## Premises and conventions

A beam is modelled as a mass $m$ with one coordinate $x$, its displacement from the midpoint between two identical fixed electrodes.

1. The mechanical restoring force is $-(k_1x+k_3x^3)$ with $k_1>0$ and $k_3>0$ (hardening).
2. Each electrode faces the beam over an area $A$. The gaps are $g-x$ and $g+x$, filled with vacuum. The fields are those of parallel plates, without fringing.
3. An ideal source holds both electrodes at the same constant voltage $V$ relative to the beam.
4. The oscillation is free and undamped, with turning points $x=\pm a$ and angular frequency $\omega(a)$. The leading amplitude-to-frequency (A-f) shift is the term of order $a^2$ in $\omega(a)/\omega(0)-1$.

**To show:** the leading A-f shift vanishes at

$$V_c^2=\frac{k_3g^5}{4\varepsilon_0A},\qquad\text{provided } k_3g^2<2k_1,$$

and under this proviso $V_c$ lies below the pull-in voltage.

## Step 1: Electrostatic force

The two capacitors carry the same voltage, so their capacitances add:

$$C(x)=\frac{\varepsilon_0A}{g-x}+\frac{\varepsilon_0A}{g+x}=\frac{2\varepsilon_0Ag}{g^2-x^2}.$$

In a displacement $dx$ the source delivers $V\,dQ=V^2dC$, while the field energy rises by $\tfrac12V^2dC$. The difference is the work done on the beam, hence

$$F_e=\frac{V^2}{2}\frac{dC}{dx}=\frac{2\varepsilon_0AV^2g\,x}{(g^2-x^2)^2}.\tag{1}$$

For $|x|<g$, the series $(1-q)^{-2}=1+2q+3q^2+\dots$ with $q=x^2/g^2$ gives

$$F_e=\frac{2\varepsilon_0AV^2}{g^3}x+\frac{4\varepsilon_0AV^2}{g^5}x^3+\frac{6\varepsilon_0AV^2}{g^7}x^5+\dots$$

This force points away from the centre. The linear and cubic coefficients of the total restoring force are therefore

$$\kappa_1=k_1-\frac{2\varepsilon_0AV^2}{g^3},\qquad \kappa_3=k_3-\frac{4\varepsilon_0AV^2}{g^5}.\tag{2}$$

## Step 2: Pull-in

The centre $x=0$ is an equilibrium by symmetry. Its stiffness $\kappa_1$ falls to zero at

$$V_{pi}^2=\frac{k_1g^3}{2\varepsilon_0A}.\tag{3}$$

Define two dimensionless quantities:

$$v=\frac{V^2}{V_{pi}^2},\qquad r=\frac{k_3g^2}{2k_1}.$$

The total restoring force is then

$$k_1x\left[1+2rq-\frac{v}{(1-q)^2}\right].\tag{4}$$

For $v<1$ the bracket is positive at $q=0$, so the centre is stable. At $v=1$ the bracket equals $2(r-1)q-3q^2-4q^3-\dots$. If $r<1$, this is negative for every $0<q<1$, so any displacement is driven towards an electrode. Thus, for $r<1$, $V_{pi}$ is the pull-in voltage.

## Step 3: Period at finite amplitude

At constant voltage the force (1) derives from the potential energy $-\tfrac12CV^2$. The total potential energy is

$$U(x)=\frac{k_1x^2}{2}+\frac{k_3x^4}{4}-\frac{\varepsilon_0AV^2g}{g^2-x^2}.$$

Every term of $U(a)-U(x)$ contains the factor $a^2-x^2$:

$$U(a)-U(x)=\frac{a^2-x^2}{2}\left[k_1+\frac{k_3(a^2+x^2)}{2}-\frac{2\varepsilon_0AV^2g}{(g^2-a^2)(g^2-x^2)}\right].$$

Put $x=a\sin\theta$, $s=\sin\theta$ and $\alpha=a/g$. Since $2\varepsilon_0AV^2g=k_1vg^4$, the square bracket becomes $k_1Q$ with

$$Q(\theta)=1+r\alpha^2(1+s^2)-\frac{v}{(1-\alpha^2)(1-\alpha^2s^2)}.\tag{5}$$

Take $v<1$ and $a$ small enough that $U$ increases from $x=0$ to $x=a$. Such $a$ exist because $\kappa_1>0$. Energy conservation, $\tfrac12m\dot x^2=U(a)-U(x)$, gives $\dot x=a\cos\theta\sqrt{k_1Q/m}$ on the quarter cycle from $0$ to $a$. With $dx=a\cos\theta\,d\theta$ and four equal quarter cycles,

$$T=4\sqrt{\frac{m}{k_1}}\int_0^{\pi/2}\frac{d\theta}{\sqrt{Q(\theta)}}.\tag{6}$$

## Step 4: Leading shift and its cancellation

Multiplying the two geometric series in (5) gives

$$\frac{1}{(1-\alpha^2)(1-\alpha^2s^2)}=1+\alpha^2(1+s^2)+\alpha^4(1+s^2+s^4)+O(\alpha^6).$$

Therefore

$$Q=(1-v)+(r-v)\alpha^2(1+s^2)-v\alpha^4(1+s^2+s^4)+O(\alpha^6).\tag{7}$$

To order $\alpha^2$,

$$Q^{-1/2}=\frac{1}{\sqrt{1-v}}\left[1-\frac{r-v}{2(1-v)}\alpha^2(1+s^2)\right].$$

The mean of $s^2$ over the quarter cycle is $1/2$, so the mean of $1+s^2$ is $3/2$. Inverting $T$ reverses the sign of the correction:

$$\frac{\omega(a)}{\omega(0)}=1+\frac34\,\frac{r-v}{1-v}\,\frac{a^2}{g^2}+O(a^4),\qquad \omega(0)=\sqrt{\frac{k_1(1-v)}{m}}.\tag{8}$$

From (2), $\kappa_1=k_1(1-v)$ and $\kappa_3=2k_1(r-v)/g^2$, so the shift is also $3\kappa_3a^2/(8\kappa_1)$.

For $v<1$ the shift vanishes if and only if $v=r$, that is, $\kappa_3=0$:

$$\boxed{V_c^2=rV_{pi}^2=\frac{k_3g^5}{4\varepsilon_0A},\qquad \frac{V_c^2}{V_{pi}^2}=\frac{k_3g^2}{2k_1}<1}$$

At sufficiently small amplitude, the frequency rises with amplitude for $V<V_c$ and falls with amplitude for $V_c<V<V_{pi}$. If $k_3g^2\ge2k_1$, the condition $v=r$ cannot be met with $v<1$, and no bias with positive central stiffness cancels the shift.

## Step 5: What remains as $V_c$ approaches pull-in

**Residual shift.** Set $v=r$ in (7). The $\alpha^2$ term is gone, and

$$Q^{-1/2}=\frac{1}{\sqrt{1-r}}\left[1+\frac{r}{2(1-r)}\alpha^4(1+s^2+s^4)\right]+O(\alpha^6).$$

The mean of $s^4$ is $3/8$, so the mean of $1+s^2+s^4$ is $15/8$. Hence

$$\frac{\omega(a)}{\omega(0)}-1=-\frac{15}{16}\,\frac{r}{1-r}\,\frac{a^4}{g^4}+O(a^6).\tag{9}$$

The coefficient grows without bound as $r\to1$.

**Largest amplitude.** At $v=r$ the bracket in (4) is

$$1+2rq-\frac{r}{(1-q)^2}=(1-r)-r\,(3q^2+4q^3+\dots).$$

It decreases steadily from $1-r>0$ at $q=0$ to $-\infty$ as $q\to1$. It therefore has one zero $q_s$ between 0 and 1, given by

$$(1+2rq_s)(1-q_s)^2=r.\tag{10}$$

The restoring force points inwards for $|x|<x_s=g\sqrt{q_s}$ and outwards beyond it. Oscillation about the centre at $V_c$ requires $a<x_s$.

## Numerical illustration: model beam near pull-in

The model beam has gap $g=$ 1.6 µm and electrode area $A=$ 400 µm² on each side. Its assumed parameters are $k_1=$ 1 N/m, $k_3=$ 7 × 10¹¹ N/m³ and $m=$ 4 × 10⁻¹³ kg. The oscillation amplitude is $a=$ 0.1 µm. The results belong to this model.

| Quantity | Source | Value |
|---|---|---|
| $r=V_c^2/V_{pi}^2$ | definition | 0.896 |
| Pull-in voltage $V_{pi}$ | (3) | 24.0 V |
| Cancelling bias $V_c$ | boxed result | 22.8 V |
| $V_c/V_{pi}$ | boxed result | 0.947 |
| Frequency $\omega(0)/2\pi$ at $V=0$ | (8) | 252 kHz |
| Frequency $\omega(0)/2\pi$ at $V_c$ | (8) | 81.2 kHz |
| Amplitude limit $x_s$ | (10) | 0.665 µm |

Since $r<1$, the cancelling bias lies below pull-in, and the chosen amplitude lies below $x_s$.

Step 4 is illustrated by the leading A-f shift from (8), plotted against bias at fixed $a=$ 0.1 µm for the model beam and for a beam that differs only in a larger $k_3$, chosen so that $r>1$. The model beam's shift falls with bias and changes sign at $V_c=$ 22.8 V. With $r>1$ the shift stays positive and grows with bias, so there is no cancellation.

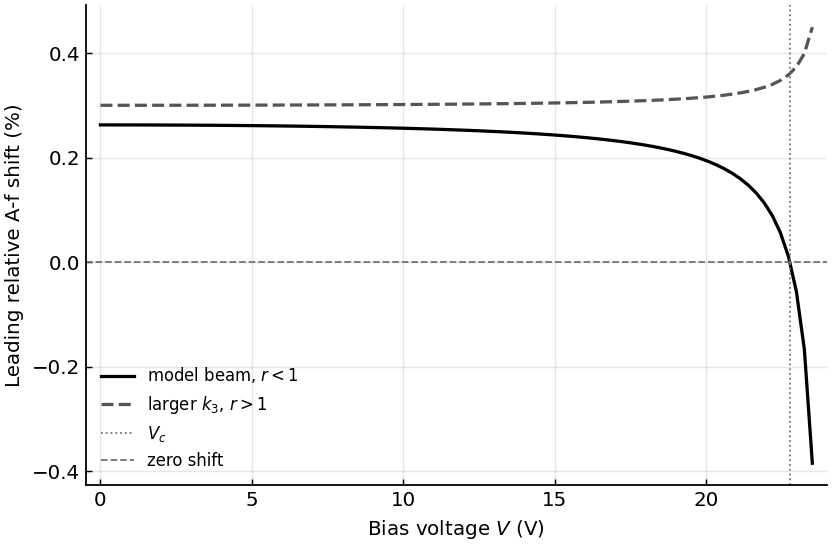

At $V=0$, equation (8) gives a leading relative A-f shift of 2625 parts per million. At $V_c$ this term is zero, and (9) gives a residual of −123 parts per million. Numerical integration of (6) at $V_c$, with the full $Q$ of (5), gives −124 parts per million.

**Answer:** $V_c=$ 22.8 V, below the pull-in voltage of 24.0 V.